\paragraph{What is counted.}
The model cluster is a rigid frame of 13 sites: a centre and the 12 vertices of a regular icosahedron, called the shell. A configuration assigns one of $q$ distinguishable species to each site, and a bimetallic cluster has $q=2$. The group $G=I_h$, of order 120, permutes the sites and leaves the species labels unchanged. An isomer is an orbit of configurations under $G$, so mirror images count as one isomer.

The exact symmetry of a configuration is its stabiliser, the group of all operations that leave it unchanged. Stabilisers within one orbit are conjugate, so each isomer belongs to one conjugacy class of subgroups. Choose representatives $G_1=C_1,G_2,\dots$ of these classes in order of nondecreasing size, and let $A_j$ be the number of isomers in the class of $G_j$.

\paragraph{Why the marks can be inverted.}
An orbit with stabiliser $G_j$ is permuted in the same way as the cosets $gG_j$. The mark $m_{ji}$ is the number of these cosets fixed by every element of $G_i$. Summing over orbits gives the number $\rho_i$ of configurations fixed by $G_i$, and with $M=(m_{ji})$,
\begin{equation}\label{eq:marks}
\rho_i=\sum_j A_j\,m_{ji},\qquad A_j=\sum_i\rho_i\,(M^{-1})_{ij}.
\end{equation}
To see that the inverse exists, note that $gG_j$ is fixed when $g^{-1}G_ig\subseteq G_j$. For $i>j$ this is impossible, because $G_i$ is either larger than $G_j$ or of equal size and not conjugate to it. For $i=j$ it places $g$ in the normaliser $N(G_j)$, so $m_{jj}=|N(G_j)|/|G_j|\ge1$. Hence $M$ is lower triangular with a nonzero diagonal. Its first column, $m_{j1}=|G|/|G_j|$, is the number of configurations per isomer.

\paragraph{Where the entries come from.}
Let $G_i$ have $n_i$ conjugates, of which $b_{ji}$ lie in $G_j$. Count in two ways the pairs made of a coset and a conjugate of $G_i$ that fixes it. The result is
\begin{equation}\label{eq:entry}
m_{ji}=\frac{|G|}{|G_j|}\,\frac{b_{ji}}{n_i}.
\end{equation}
For example, $C_{3v}$ contains 3 of the 15 reflections, so the mark of $C_s$ on $G/C_{3v}$ is $20\cdot3/15=4$.

\paragraph{Which subgroups are needed.}
A subgroup $H$ fixes a configuration when each of its site orbits holds a single species. On the shell the identity fixes 12 sites, a reflection 4, a fivefold rotation 2, and any other operation none. By Burnside's lemma, a subgroup with $r_\sigma$ reflections and $r_5$ fivefold rotations has $(12+4r_\sigma+2r_5)/|H|$ shell orbits. This number is the same on both sides of each inclusion
\begin{equation*}
\begin{gathered}
C_3\subset C_{3v},\qquad D_2\subset D_{2h},\qquad C_5\subset C_{5v},\\
D_3,S_6\subset D_{3d},\qquad D_5,S_{10}\subset D_{5d},\qquad T,T_h,I\subset I_h .
\end{gathered}
\end{equation*}
The orbits therefore coincide, and whatever the smaller group fixes is also fixed by the larger. These ten of the 22 subgroup classes of $I_h$ have $A_j=0$ for every $q$, and their rows and columns can be deleted. Equation~\eqref{eq:entry} gives the remaining marks. Below, the columns of marks follow the order of the rows, and $d^{\,a}$ denotes $a$ shell orbits of $d$ sites each.
\begin{equation}\label{eq:table}
\begin{array}{l|r|l|rrrrrrrrrrrr}
G_j&n_j&\text{orbits}&\multicolumn{12}{c}{m_{ji}}\\ \hline
C_1&1&1^{12}&120\\
C_2&15&2^6&60&4\\
C_s&15&1^4\,2^4&60&0&4\\
C_i&1&2^6&60&0&0&60\\
C_{2v}&15&2^4\,4^1&30&2&4&0&2\\
C_{2h}&15&2^2\,4^2&30&2&2&30&0&2\\
C_{3v}&10&3^4&20&0&4&0&0&0&2\\
D_{2h}&5&4^3&15&3&3&15&3&3&0&3\\
C_{5v}&6&1^2\,5^2&12&0&4&0&0&0&0&0&2\\
D_{3d}&10&6^2&10&2&2&10&0&2&1&0&0&1\\
D_{5d}&6&2^1\,10^1&6&2&2&6&0&2&0&0&1&0&1\\
I_h&1&12^1&1&1&1&1&1&1&1&1&1&1&1&1
\end{array}
\end{equation}

\paragraph{Weights and dimensions.}
Equation~\eqref{eq:marks} is a sum over orbits, so it also holds when configurations carry a weight that is constant on each orbit. Then $\rho_i$ is the total weight fixed by $G_i$, and $A_j$ sums the weights of one representative per isomer. A configuration drawn with probability proportional to its weight has exact symmetry $G_j$, up to conjugacy, with probability
\begin{equation}\label{eq:prob}
P_j=\frac{m_{j1}A_j}{\rho_1}.
\end{equation}
Marks and counts are pure numbers. Rescaling the frame changes no permutation, so the bond length enters none of them. The models below have three dimensionless parameters: the number of species $q$, the probability $p$ that a site holds the second metal, and $K=J/k_BT$. The last is the one independent dimensionless combination of a bond energy $J$ and the thermal energy $k_BT$. At fixed composition, a crossover temperature is therefore $|J|/k_B$ times a pure number.

\paragraph{The number of species.}
With unit weights $\rho_i=q^{c_i}$, where $c_i$ counts the site orbits of $G_i$, including the centre. Solving Eq.~\eqref{eq:marks} from the last class to the first gives
\begin{equation}\label{eq:poly}
\begin{array}{l|l|r|r}
G_j&A_j(q)&q=2&q=3\\ \hline
C_1&q^3(q^2-1)(q^8+q^6-14q^4-30q^2+30q+44)/120&16&10836\\
C_2&q^4(q-1)^2(q+1)/4&12&324\\
C_s&q^3(q^2-1)(q^4+q^2-2q-4)/4&72&4320\\
C_i&q^2(q-1)(q^2-4)(q^2+q-10)/60&0&3\\
C_{2v}&q^4(q^2-1)/2&24&324\\
C_{2h}&q^2(q-1)(q^2-4)/2&0&45\\
C_{3v}&q^3(q^2-1)/2&12&108\\
D_{2h}&q^2(q^2-1)/3&4&24\\
C_{5v}&q^3(q^2-1)/2&12&108\\
D_{3d}&q^2(q-1)&4&18\\
D_{5d}&q^2(q-1)&4&18\\
I_h&q^2&4&9
\end{array}
\end{equation}
The sum agrees with Burnside's lemma applied to the configurations:
\begin{equation}\label{eq:total}
A_{\rm tot}=\frac{q^{13}+15q^9+16q^7+44q^5+44q^3}{120}.
\end{equation}
The 8192 bimetallic configurations thus form 164 isomers. Of the retained groups, $C_1$ and $C_2$ are those without an improper operation, so 28 isomers are chiral. Counting mirror images separately raises the total to 192.

\paragraph{Small $q$: the zeros decide.}
Every row of Eq.~\eqref{eq:poly} except the last contains the factor $q-1$, which leaves one isomer for a pure metal. The rows $C_i$ and $C_{2h}$ also vanish at $q=2$. A bimetallic cluster therefore realises ten classes, and if it has an inversion centre its exact symmetry is $D_{2h}$, $D_{3d}$, $D_{5d}$ or $I_h$. All twelve classes occur at $q=3$.

\paragraph{Large $q$: site orbits set the exponent.}
The leading term of each polynomial is $q^{c_j}/m_{jj}$. Since $m_{j1}/m_{jj}=n_j$, Eq.~\eqref{eq:prob} gives $P_j\sim n_jq^{c_j-13}$. The groups $C_s$, $C_2$ and $C_i$ all have order 2, yet their probabilities fall as $15q^{-4}$, $15q^{-6}$ and $q^{-6}$. The asymmetric fractions of configurations and of isomers are
\begin{equation}\label{eq:largeq}
\begin{aligned}
P_{C_1}&=1-15q^{-4}-16q^{-6}+O(q^{-7}),\\
\phi=\frac{A_{C_1}}{A_{\rm tot}}&=1-30q^{-4}-32q^{-6}+O(q^{-7}).
\end{aligned}
\end{equation}
The corrections double in the second line because an isomer with a stabiliser of order 2 contains half as many configurations as an asymmetric one.

Define each crossover by the value $1/2$, treating $q$ as continuous. The first corrections in Eq.~\eqref{eq:largeq} give the estimates $30^{1/4}=2.34$ for $P_{C_1}$ and $60^{1/4}=2.78$ for $\phi$. The full polynomials give 2.28 and 2.62, both between two and three species. From $q=2$ to $q=3$, $P_{C_1}$ rises from 0.234 to 0.816, and $\phi$ from 0.0976 to 0.672.

Every nontrivial group in Eq.~\eqref{eq:table} contains a reflection, a twofold rotation or the inversion. Adding the fractions fixed by these operations gives $1-P_{C_1}\le15q^{-4}+16q^{-6}$. This bound decreases with $q$ and equals 0.207 at $q=3$, so asymmetric configurations are the majority for all $q\ge3$.

\paragraph{Resolving the composition.}
Call the two metals X and Y, and give a configuration with $k$ atoms of Y on the shell the weight $t^k$. The centre is fixed by all of $G$ and does not affect the stabiliser, so leave it aside. A shell orbit of $d$ sites contributes a factor $1+t^d$ to $\rho_i$; for example, $\rho_{C_s}=(1+t)^4(1+t^2)^4$. The same inverse matrix gives $A_j(t)=\sum_ka_{jk}t^k$, with the coefficients
\begin{equation}\label{eq:comp}
\begin{array}{c|cccccccccc}
k&C_1&C_2&C_s&C_{2v}&C_{3v}&D_{2h}&C_{5v}&D_{3d}&D_{5d}&I_h\\ \hline
0,\,12&0&0&0&0&0&0&0&0&0&1\\
1,\,11&0&0&0&0&0&0&1&0&0&0\\
2,\,10&0&0&0&2&0&0&0&0&1&0\\
3,\,9&0&0&3&0&2&0&0&0&0&0\\
4,\,8&0&2&5&2&0&1&0&0&0&0\\
5,\,7&2&0&9&0&0&0&1&0&0&0\\
6&4&2&2&4&2&0&2&2&0&0
\end{array}
\end{equation}
Exchanging X and Y explains the equality of the entries for $k$ and $12-k$. Restoring the centre, a cluster with $n$ atoms of Y has $a_{jn}+a_{j,n-1}$ isomers of class $j$. Thus $\mathrm{X_7Y_6}$ has 30 isomers, of which 6 are asymmetric.

\paragraph{Dilute limit.}
Let each site hold Y independently with probability $p$. Then $t=p/(1-p)$ and $P_j=m_{j1}(1-p)^{12}A_j(t)$. If $k$ is the smallest shell count at which class $j$ occurs, expansion at small $p$ gives
\begin{equation}\label{eq:dilute}
P_j=m_{j1}a_{jk}\,p^k\left[1+\left(\frac{a_{j,k+1}}{a_{jk}}-12+k\right)p+O(p^2)\right].
\end{equation}
The exponent is the least number of Y atoms that produces the symmetry. In particular,
\begin{equation*}
\begin{aligned}
P_{I_h}&=1-12p+\cdots,&P_{C_{5v}}&=12p\,(1-11p+\cdots),\\
P_{C_{2v}}&=60p^2(1-10p+\cdots),&P_{C_s}&=180p^3(1-\tfrac{22}{3}p+\cdots),\\
P_{C_2}&=120p^4(1-8p+\cdots),&P_{C_1}&=240p^5(1-5p+\cdots).
\end{aligned}
\end{equation*}
Chirality first appears at fourth order, one order before the loss of all symmetry. The limit $p\to1$ follows by replacing $p$ with $1-p$.

The crossovers between successive classes follow from the ratios
\begin{equation*}
\begin{gathered}
\frac{P_{C_{5v}}}{P_{I_h}}=12t\,(1+t^4+\cdots),\qquad
\frac{P_{C_{2v}}}{P_{C_{5v}}}=5t\,(1+t^2+\cdots),\\
\frac{P_{C_s}}{P_{C_{2v}}}=3t\,(1+\tfrac53t+\cdots).
\end{gathered}
\end{equation*}
The leading terms reach unity at $p=1/13$, $1/6$ and $1/4$. The full polynomials cross at $p=0.0769$, 0.162 and 0.185. The third crossing, whose ratio has a correction of first order in $t$, moves most.

\paragraph{Near equal composition.}
Put $u=p(1-p)\le1/4$. The sums $p^d+(1-p)^d$ for $d=2,4,6$ equal $1-2u$, $1-4u+2u^2$ and $1-6u+9u^2-2u^3$. Pairing $k$ with $12-k$ in Eq.~\eqref{eq:comp} then gives, for all $p$,
\begin{equation}\label{eq:closed}
\begin{aligned}
P_{C_1}&=240u^5,\\
P_{C_2}&=120u^4(1-u)(1-3u),\\
P_{C_s}&=60u^3(3-13u+16u^2-12u^3).
\end{aligned}
\end{equation}
At $p=1/2$ these are 0.234, 0.0879 and 0.527. With $p=1/2+\delta$,
\begin{equation*}
P_{C_1}=\tfrac{15}{64}(1-4\delta^2)^5=\tfrac{15}{64}\left[1-20\delta^2+O(\delta^4)\right],
\end{equation*}
which falls to half its maximum at $|\delta|=\tfrac12\sqrt{1-2^{-1/5}}=0.180$.

There is no crossover from $C_s$ to $C_1$. Their ratio is $(3-13u+16u^2-12u^3)/(4u^2)$, and for $0<u\le1/4$ its numerator is positive and decreasing while its denominator grows. The minimum is therefore $9/4$, reached at equal composition.

The $C_s$ curve levels off well above that of $C_1$ in the figure, which shows $P_j$ against $p$ for six of the ten bimetallic classes, with sites occupied independently. As $p$ grows, the most probable symmetry passes from $I_h$ to $C_{5v}$ at $p=0.0769$, to $C_{2v}$ at 0.162 and to $C_s$ at 0.185, while the chiral classes $C_2$ and $C_1$ rise later and never lead. The curves for $p>1/2$ are the mirror images of those shown.

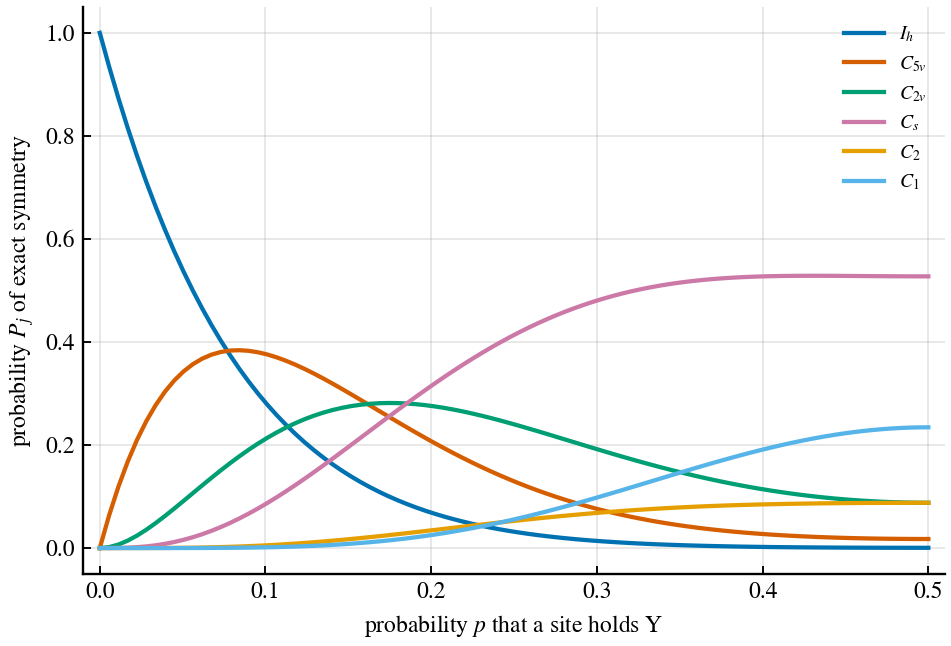

\paragraph{Temperature at fixed composition.}
Take $\mathrm{X_{10}Y_3}$ with the centre held as X. Assume canonical equilibrium on the rigid frame with the model energy $E=-J\ell$, where $\ell$ counts the shell edges that join two Y atoms. Positive $J$ favours such bonds. The weight $z^\ell$, with $z=e^K$, is constant on orbits, so Eq.~\eqref{eq:marks} applies.

The shell has 20 faces, 30 edges and five neighbours per site. Triples with three bonds are the 20 faces. Those with two bonds number $12\binom52-3\cdot20=60$, and those with one number $30\cdot10-2\cdot60-3\cdot20=120$. This leaves 20 of the $\binom{12}{3}$ triples without a bond. A given $C_{3v}$ fixes four triples: the two faces on its axis and two triples without bonds. By Eq.~\eqref{eq:comp} the classes present at $k=3$ are $C_s$ and $C_{3v}$, so two mark equations suffice:
\begin{equation*}
\begin{aligned}
\rho_{C_{3v}}&=2+2z^3=2A_{C_{3v}},\\
\rho_{C_1}&=20+120z+60z^2+20z^3=60A_{C_s}+20A_{C_{3v}}.
\end{aligned}
\end{equation*}
Hence $A_{C_{3v}}=1+z^3$, $A_{C_s}=2z+z^2$, and
\begin{equation}\label{eq:thermal}
P_{C_{3v}}=\frac{1+z^3}{1+6z+3z^2+z^3}.
\end{equation}

\paragraph{Hot and cold limits.}
Expanding Eq.~\eqref{eq:thermal} gives
\begin{equation}\label{eq:limits}
P_{C_{3v}}=
\begin{cases}
\frac{2}{11}\left[1+\frac{3}{22}K+\frac{405}{484}K^2+O(K^3)\right],&|K|\ll1,\\
1-3e^{-K}+O(e^{-2K}),&K\to+\infty,\\
1-6e^{K}+O(e^{2K}),&K\to-\infty.
\end{cases}
\end{equation}
The hot limit is the fraction of configurations, $2/11$, whereas the fraction of isomers is $2/5$. For $J<0$, cooling first lowers the probability. The quadratic expansion puts the minimum at $K=-11/135$, and the full expression puts it at $K=-0.0825$.

The ground state has symmetry $C_{3v}$ for either sign of $J$: it is a face for $J>0$ and a triple without bonds for $J<0$. The coefficients 3 and 6 are the numbers of first excited configurations per ground configuration. Equating the weights of these two levels estimates the crossovers as $K=\ln3=1.10$ and $K=-\ln6=-1.79$.

The full condition $P_{C_{3v}}=1/2$ is $z^3-3z^2-6z+1=0$, whose two positive roots give $K=1.47$ and $K=-1.86$. For an assumed $|J|$ of 50 meV, the model crosses over at 396 K when $J>0$ and at 311 K when $J<0$. At 300 K its probabilities of exact $C_{3v}$ symmetry are 0.642 and 0.519, respectively.